# Screw axes and glides from the cohomology of a cyclic point group

**Conventions.** $V$ is three-dimensional Euclidean space and $L\subset V$ is a lattice that spans it. $W$ is an orthogonal map with $WL=L$, and $k$ is the smallest positive integer with $W^k=1$. The point group is $P=\{1,W,\dots,W^{k-1}\}$. The symbol $\{A|u\}$ stands for the motion $x\mapsto Ax+u$, so that

$$\{A|u\}\{B|v\}=\{AB\,|\,u+Av\},\qquad \{A|u\}^{-1}=\{A^{-1}|-A^{-1}u\}.$$

A space group $G$ "on $(L,P)$" has point group $P$, and its translations are precisely $\{1|l\}$ with $l\in L$. Two further symbols are

$$L^W=\{l\in L: Wl=l\},\qquad Y=1+W+\dots+W^{k-1}.$$

The statement under comment is

$$H^2(P,L)\cong L^W/YL .$$

Each quoted line below is a step towards it or a use of it, and the comment supplies the proof.

---

## Note 1

> "The space group is fixed by one vector."

Choose an element $g=\{W|w\}$ of $G$. Let $\{W^i|u\}$ be any element of $G$. The product $\{W^i|u\}g^{-i}$ has linear part 1 and lies in $G$, so it is a translation by a vector of $L$. Hence $G$ is generated by $L$ and $g$, and $L$, $W$ and $w$ determine $G$.

The vector $w$ is not unique. If $\{W|w'\}$ is also in $G$, then $\{W|w'\}g^{-1}=\{1|w'-w\}$, so $w'-w\in L$. Conversely, $\{1|l\}g=\{W|w+l\}$ lies in $G$ for each $l\in L$. The freedom in $w$ is therefore the addition of a lattice vector.

## Note 2

> "The $k$-th power of the operation is a lattice translation along the element."

Repeated multiplication gives

$$g^k=\{W^k\,|\,w+Ww+\dots+W^{k-1}w\}=\{1|Yw\}.$$

So $t=Yw$ belongs to $L$. Since $W^k=1$, multiplication by $W$ permutes the terms of $Y$ cyclically, and $WY=YW=Y$. Therefore $Wt=t$, which means $t\in L^W$.

Replacing $w$ by $w+l$ changes $t$ to $t+Yl$. What $G$ determines is thus the class of $t$ in $L^W/YL$. The quotient makes sense because $WYl=Yl$ shows that $YL\subset L^W$.

Moving the whole group by a vector $s$ gives

$$\{1|s\}\{W|w\}\{1|-s\}=\{W\,|\,w+(1-W)s\}.$$

Because $Y(1-W)=0$, the vector $t$ does not change.

## Note 3

> "A part of $w$ with $Yw=0$ can be removed by a shift of origin."

This needs a solution $s\in V$ of $v=(1-W)s$ for each $v\in V$ with $Yv=0$. Put

$$S=\sum_{i=0}^{k-1} i\,W^i .$$

Then, with $j=i+1$ in the second sum,

$$(1-W)S=\sum_{i=0}^{k-1} iW^i-\sum_{j=1}^{k}(j-1)W^j
=\sum_{j=1}^{k-1}W^j-(k-1)W^k .$$

The first sum on the right is $Y-1$, and $W^k=1$, so

$$(1-W)S=Y-k .$$

Apply both sides to $v$. If $Yv=0$, then $(1-W)Sv=-kv$, and

$$v=(1-W)s,\qquad s=-\tfrac1k\,Sv .$$

The division by $k$ is allowed in $V$. The vector $s$ need not lie in $L$.

## Note 4

> "The factor set comes from fractional translations."

A 2-cocycle is a function $f:P\times P\to L$ with

$$A f(B,C)-f(AB,C)+f(A,BC)-f(A,B)=0$$

for all $A,B,C\in P$. A coboundary is a function of the form $g(A)+A\,g(B)-g(AB)$ with $g:P\to L$. The group $H^2(P,L)$ consists of the cocycles modulo the coboundaries.

A space group yields a cocycle as follows. Choose one element $\{A|u_A\}$ of $G$ for each $A\in P$. Then

$$\{A|u_A\}\{B|u_B\}=\{1|f(A,B)\}\{AB|u_{AB}\},\qquad f(A,B)=u_A+Au_B-u_{AB}.$$

The vector $f(A,B)$ is a translation of $G$, so it lies in $L$. Insertion into the cocycle condition gives

$$\begin{aligned}
&(Au_B+ABu_C-Au_{BC})-(u_{AB}+ABu_C-u_{ABC})\\
&+(u_A+Au_{BC}-u_{ABC})-(u_A+Au_B-u_{AB})=0 .
\end{aligned}$$

Another choice $u_A+g(A)$ with $g(A)\in L$ changes $f$ by a coboundary.

The converse is also needed: each cocycle has this form with some $u_A\in V$. Define

$$u_A=\frac1k\sum_{C\in P}f(A,C)$$

and sum the cocycle condition over $C$. As $C$ runs through $P$, so does $BC$. The sum is

$$k\,Au_B-k\,u_{AB}+k\,u_A-k\,f(A,B)=0,$$

which is $f(A,B)=u_A+Au_B-u_{AB}$.

## Note 5

> "For a cyclic group, $H^2(P,L)=L^W/YL$."

Attach to a cocycle $f$ the vector

$$T(f)=\sum_{i=0}^{k-1}f(W^i,W).$$

It lies in $L$, and $T$ is additive in $f$. With $f$ written as in Note 4,

$$T(f)=\sum_{i=0}^{k-1}\left(u_{W^i}+W^iu_W-u_{W^{i+1}}\right)=Yu_W ,$$

because the first and third terms cancel around the cycle $W^k=1$. Hence $WT(f)=T(f)$ and $T(f)\in L^W$. For a coboundary the same sum is $Y\,g(W)\in YL$. So $T$ induces a homomorphism from $H^2(P,L)$ to $L^W/YL$.

**It is onto.** Let $t\in L^W$ and set $u_{W^i}=it/k$ for $0\le i<k$. Since $Wt=t$, for $0\le i,j<k$

$$f(W^i,W^j)=\begin{cases}0,& i+j<k,\\ t,& i+j\ge k.\end{cases}$$

These values lie in $L$, and the identity in Note 4 makes $f$ a cocycle. For $k>1$ the term $i=k-1$ in the sum for $T(f)$ contributes $t$ and the others vanish, so $T(f)=t$. For $k=1$ the quotient $L^W/YL=L/L$ is trivial, and every homomorphism to it is onto.

**It is one-to-one.** Suppose $T(f)=Yl$ with $l\in L$. Subtract the coboundary of a function $g$ with $g(W)=l$ and value 0 on the other elements. The new $u_W$ satisfies $Yu_W=0$, and Note 3 gives $u_W=(1-W)s$.

Replace each $u_A$ by $u_A-(1-A)s$. This leaves $f$ unchanged, because

$$(1-A)s+A(1-B)s-(1-AB)s=0 .$$

Now $u_W=0$, and therefore

$$f(W^i,W)=u_{W^i}-u_{W^{i+1}}\in L .$$

Starting from $u_W=0$ and going around the cycle, every $u_{W^i}$ lies in $L$. Then $f$ is the coboundary of the function $A\mapsto u_A$. Its class is zero, and the isomorphism is proved.

## Note 6

> "The classes are the space groups."

The precise statement is that the elements of $L^W/YL$ correspond one-to-one to the space groups on $(L,P)$, counted up to a shift of origin.

*Every class occurs.* For $t\in L^W$ take the motions

$$\{W^i\,|\,it/k+l\},\qquad 0\le i<k,\quad l\in L .$$

A product of two of them has linear part $W^{i+j}$ and translation $(i+j)t/k+l+W^il'$. If $i+j\ge k$, write the first term as $(i+j-k)t/k+t$; the extra $t$ lies in $L$. The inverse has translation $-it/k-W^{-i}l$. For $i>0$ this equals $(k-i)t/k$ plus a lattice vector, and for $i=0$ it is itself a lattice vector. So the set is a group, and its translations, the elements with $i=0$, are those of $L$.

*Equal classes differ by a shift.* Let $\{W|w\}\in G$ and $\{W|w'\}\in G'$ with $Yw-Yw'=Yl$, $l\in L$. Note 3, applied to $w-w'-l$, gives

$$w=w'+l+(1-W)s .$$

Moving $G'$ by $s$ produces a group that contains $\{W|w'+(1-W)s\}$, hence also $\{W|w\}$. By Note 1 this group is $G$. The converse was shown in Note 2.

The representative $w=t/k$ is the intrinsic translation. For a rotation it is the screw component, and for a reflection the glide component.

## Note 7

> "The groups are read off from the lattice."

A shortcut is available. From $WY=Y$ follows $Y^2=kY$, so $\pi=Y/k$ satisfies $\pi^2=\pi$. Its image is the fixed space of $W$. Since $W$ is orthogonal, the transpose of $Y$ is the sum of the inverse powers, which is $Y$ again. So $\pi$ is the orthogonal projection onto the fixed space of $W$, and

$$YL=k\,\pi(L).$$

The fixed space is the axis for a rotation $W\neq1$ and the mirror plane for a reflection. In these two cases, compare the lattice vectors that lie *in* the axis or plane with $k$ times the *projections* of all lattice vectors onto it.

The rotation axis is $c$ for $P2,P3,P4,P6,I4,R3$ and $b$ for $C2$; the mirror is perpendicular to $b$. The centring vectors are $(a+b+c)/2$ for $I$, $(a+b)/2$ for $C$ and $(2a+b+c)/3$ for $R$ in hexagonal axes. Their projections on the element are $c/2$ for $I4$, $b/2$ for $C2$, $a/2$ for $Cm$ and $c/3$ for $R3$.

| Group with $t=0$ | $L^W$ | $YL$ | $L^W/YL$ | Groups found |
|---|---|---|---|---|
| $Pn$, $n=2,3,4,6$ an axis | $\mathbb Zc$ | $n\mathbb Zc$ | $\mathbb Z_n$ | $Pn_m$ with $w=mc/n$ |
| $I4$ | $\mathbb Zc$ | $2\mathbb Zc$ | $\mathbb Z_2$ | $I4$, $I4_1$ |
| $C2$ | $\mathbb Zb$ | $\mathbb Zb$ | trivial | $C2$ |
| $R3$ | $\mathbb Zc$ | $\mathbb Zc$ | trivial | $R3$ |
| $Pm$ | $\mathbb Za+\mathbb Zc$ | $2\mathbb Za+2\mathbb Zc$ | $\mathbb Z_2\times\mathbb Z_2$ | glides $0,\ a/2,\ c/2,\ (a+c)/2$ |
| $Cm$ | $\mathbb Za+\mathbb Zc$ | $\mathbb Za+2\mathbb Zc$ | $\mathbb Z_2$ | $Cm$, $Cc$ |

For the rotoinversions $\bar1,\bar3,\bar4,\bar6$ write $W=-R$, with $R$ a rotation by $\theta=0°$, 120°, 90° or 60°. Then

$$\det(1-W)=\det(1+R)=2\,(2+2\cos\theta)=4(1+\cos\theta)\neq0 .$$

No nonzero vector is fixed, $L^W=0$, and the cohomology group is trivial on any lattice that $W$ preserves.

## Note 8

> "$P3_1$ and $P3_2$ are different, yet mirror images."

Let $a,b,c$ be right-handed, with $a$ and $b$ of equal length at 120° and $c$ perpendicular to both. Let $W$ be the rotation by $+120°$ about $c$. The classes $t=0,c,2c$ give $P3$, $P3_1$, $P3_2$.

Conjugation by the inversion $-1$ commutes with $W$ and sends $t$ to $-t$. Since $-c=2c-3c$, it exchanges the classes of $c$ and $2c$.

No orientation-preserving affine map does this. Let such a map have linear part $N$ and carry one of the groups to another. Then $NL=L$, so $\det N=1$, and $NWN^{-1}=W^{\varepsilon}$ with $\varepsilon=\pm1$. It follows that $Nc=\eta c$ with $\eta=\pm1$. Also $NYN^{-1}=Y$, so $N$ preserves the kernel of $Y$, the basal plane.

On that plane $J=(W-W^{-1})/\sqrt3$ is the rotation by $+90°$, and $NJ=\varepsilon JN$. Thus $N$ maps the pair $(e,Je)$ to $(Ne,\varepsilon JNe)$, and its determinant on the plane has the sign $\varepsilon$. From $\det N=1$ follows $\varepsilon=\eta$.

The image of $\{W|w\}$ therefore has linear part $W^{\eta}$ and third power $\{1|\eta t\}$. Its $\eta$-th power has linear part $W$ and third power $\{1|t\}$. The class is unchanged.

## Note 9

> "Determine the screw axis from a given operation."

As a model of the helix of trigonal selenium, take a primitive hexagonal lattice with assumed parameters $a$ = 0.45 nm and $c$ = 0.50 nm. The group is generated by $L$ and $\{W|w\}$, where $W$ is as in Note 8 and $w$ has the given components 0.40, 0.10 and 4/3 along $a,b,c$. One atom is assumed to sit at the origin.

**Class.** In coordinates $W(x,y,z)=(-y,\,x-y,\,z)$, and $Y(x,y,z)=(0,0,3z)$. So $t=4c=c+Yc$. The class is that of $c$, and the group is $P3_1$.

**Axis.** Subtract the lattice vector $c$ to get $w'=w-c$, with $Yw'=c$. The part $v=w'-c/3$ lies in the basal plane. Note 3 with $k=3$ gives

$$s=-\tfrac13\,(W+2W^2)\,v ,$$

with components 0.233 along $a$ and 0.167 along $b$. Since $w'=c/3+(1-W)s$, the motion $\{W|w'\}$ maps $s$ to $s+c/3$, and the screw axis passes through $s$.

**Helix.** The atom at the origin has the distance

$$r=a\sqrt{s_1^2+s_2^2-s_1s_2}$$

from the axis, because $a\cdot b=-a^2/2$ as a scalar product. This is 0.0937 nm. Each application of $\{W|w'\}$ turns the atom by $+120°$ and lifts it by $h=c/3$ = 0.167 nm. The chord in the plane has the squared length $2r^2(1-\cos120°)=3r^2$, so successive atoms are separated by

$$d=\sqrt{3r^2+h^2},$$

which is 0.233 nm. The vectors from an atom to its predecessor and its successor have plane parts with scalar product $3r^2/2$ and heights $-h$ and $h$. The angle $\varphi$ between them obeys

$$\cos\varphi=\frac{\tfrac32r^2-h^2}{3r^2+h^2},$$

and $\varphi$ is 106°.

The angle $\varphi$ falls steadily from a straight angle as the atoms move away from the screw axis. The curve shows $\varphi$ against $r$ with the lift held at $h$ = 0.167 nm, and the vertical line marks the radius found here.

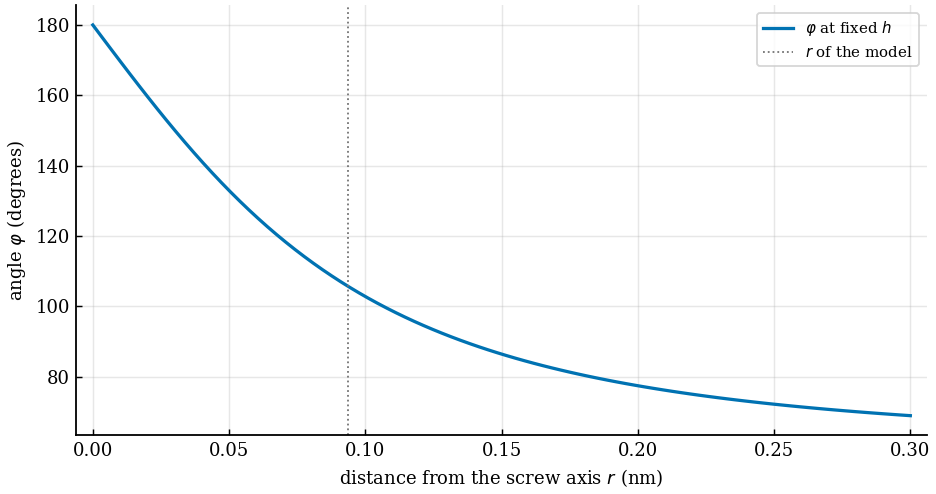

**Hand.** Three successive steps $e_0,e_1,e_2$ have plane parts of length $\sqrt3\,r$, each turned by $+120°$ from the one before. Expansion of the triple product along the common height $h$ gives

$$e_0\cdot(e_1\times e_2)=3h\cdot3r^2\sin120°=\tfrac{9\sqrt3}{2}\,h\,r^2 ,$$

which is 0.0114 nm³. In $P3_2$ the element $\{1|c\}\{W|2c/3\}^{-1}=\{W^{-1}|c/3\}$ lifts by the same $h$ and turns by $-120°$. With the same $r$, the values of $d$ and $\varphi$ are the same, and the triple product changes sign.